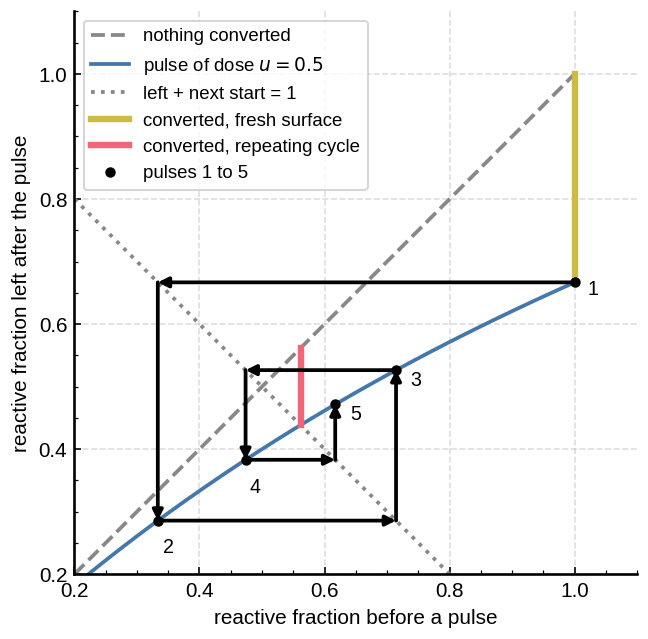

How quickly does a growing film forget the surface it started on? The ends of the short red bar are enough for an estimate.

The model describes deposition from two alternating vapours. Each pulse converts surface sites into the kind that the other vapour needs, so sites left over from one pulse are missing at the start of the next. Reaction takes a pair of reactive sites, the sites are well mixed, and both pulses have the same dose.

**Read.** The red bar marks the cycle that repeats. Its top, on the dashed line, gives the reactive fraction before a pulse, $x = 0.56$. Its bottom, on the blue curve, gives the fraction left, $x' = 0.44$. Allow $\pm 0.005$ for each.

**Convert.** For pair reactions, a pulse of dose $u$ obeys $1/x' = 1/x + u$. With $u$ fixed, a small change in the start therefore changes the remainder by

$$\frac{dx'}{dx} = \left(\frac{x'}{x}\right)^2 .$$

The next pulse starts from $1-x'$, which flips the sign of the deviation but keeps its size. A full cycle has two pulses, so a small deviation is multiplied by

$$r = \left(\frac{x'}{x}\right)^4 = \left(\frac{0.44}{0.56}\right)^4 \approx 0.38 .$$

**Uncertainty.** The reading errors are about 1.1% in $x'$ and 0.9% in $x$. At worst they add to 2%, which the fourth power turns into 8%: $r = 0.38 \pm 0.03$.

**Test it on the black arrows.** The horizontal arrows leaving points 3 and 4 show how far the starting fraction shifts from one pulse to the next. Divide the shorter length by the longer, then square the result, because a cycle has two pulses. This uses the transient alone, and it should agree with $r$ within reading error.

The bar's length, $g = x - x'$, is the steady growth per cycle as a fraction of saturated growth. Since $x + x' = 1$ in the repeating cycle,

$$r = \left(\frac{1-g}{1+g}\right)^4 .$$

Within this model, the thickness gained per cycle in a long run, compared with its saturated value, thus predicts how fast growth settles in the first few cycles.